The manuscript considers an amorphous layer recrystallizing on a compressed crystal, with parameters in the range of silicon near 820 K. A ripple in the interface can deepen because its crests are less compressed than its troughs and so grow faster, while interface energy works to flatten it. From the calculated curves below, the authors conclude that stress selects the wavelength at the left black dot, and that this ripple will be the first to become steep in an annealed layer. My objection concerns that step.

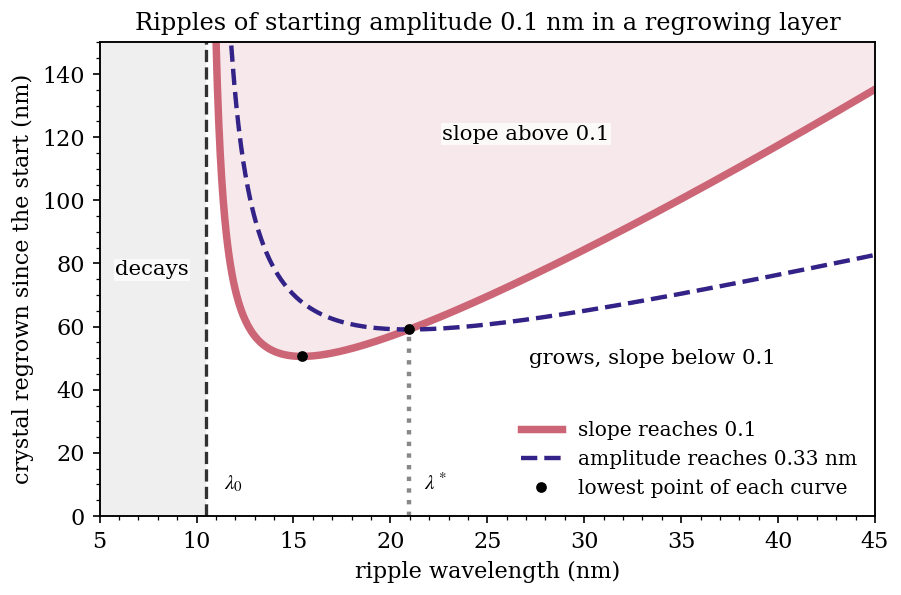

Follow one ripple, the one on the dotted line at $\lambda^* = 21$ nm. It starts at the bottom of the figure with amplitude $a = 0.1$ nm. Its greatest slope is $2\pi a/\lambda$, which is 0.03. As crystal regrows, the ripple moves straight up the dotted line. When it is level with the left dot, the shorter ripple has already reached slope 0.1, but ours has not. It gets there only at the right dot, after about 59 nm of regrowth.

How close was the race? Along the dotted line the amplitude rises from 0.1 to 0.33 nm, a factor of 3.3. Growth is exponential in this model, so the amplitude gains a factor $e$ for every

$$\frac{59\ \text{nm}}{\ln 3.3} \approx 50\ \text{nm}$$

of new crystal. The right dot lies 8 to 9 nm higher than the left one. To make up that delay, our ripple needs a starting amplitude larger by a factor $e^{8.5/50} \approx 1.19$, or 0.12 nm instead of 0.10 nm. The order of arrival thus hangs on 0.02 nm, about a seventh of the spacing between atomic planes parallel to a silicon (001) surface.

The figure gives every wavelength the same starting amplitude. This is a choice, and it favours short ripples, which are steeper from the outset. Suppose instead that all ripples start with the same slope, 0.03. Each must then steepen by the same factor of 3.3 to reach 0.1. That is also the factor by which every ripple grows on its way to the dashed curve. **For this second interface, the dashed curve is therefore the curve on which the slope reaches 0.1**, and the ripple we followed arrives first. Stress, temperature and growth rates are unchanged; only the starting roughness differs.

The left dot therefore marks the winner for one particular start. The wavelength that the growth law itself favours is at the lowest point of the dashed curve, where a fixed amplification needs the least new crystal.

To support their conclusion, the authors would need two things.

1. **The roughness before annealing, resolved by wavelength.** The range from about 12 to 30 nm matters most. The ratio of the amplitudes at the two dots must be known to clearly better than 20 percent. Each point of the solid curve can then be corrected: a ripple that starts with amplitude $a$ reaches slope 0.1 earlier by $\ell \ln(a/0.1\ \text{nm})$, where $\ell$ is the regrowth per factor $e$ at that wavelength. The dashed curve supplies it: $\ell$ is its height divided by $\ln 3.3$.

2. **A test of the growth rates.** The amplitude at each wavelength should be measured at two regrown thicknesses, while the slopes are still small. The curves rest on rough parameters and on an idealized interface: its speed varies smoothly with tilt, and the amorphous layer exerts negligible force on the crystal. Real silicon regrows more slowly on (111) than on (001). If this produces a sharp maximum of the speed at (001), a 21 nm ripple on an exact (001) interface could flatten before stress amplifies it.

With the first item alone, the authors could say which ripple steepens first in their model. A claim about an annealed layer needs both.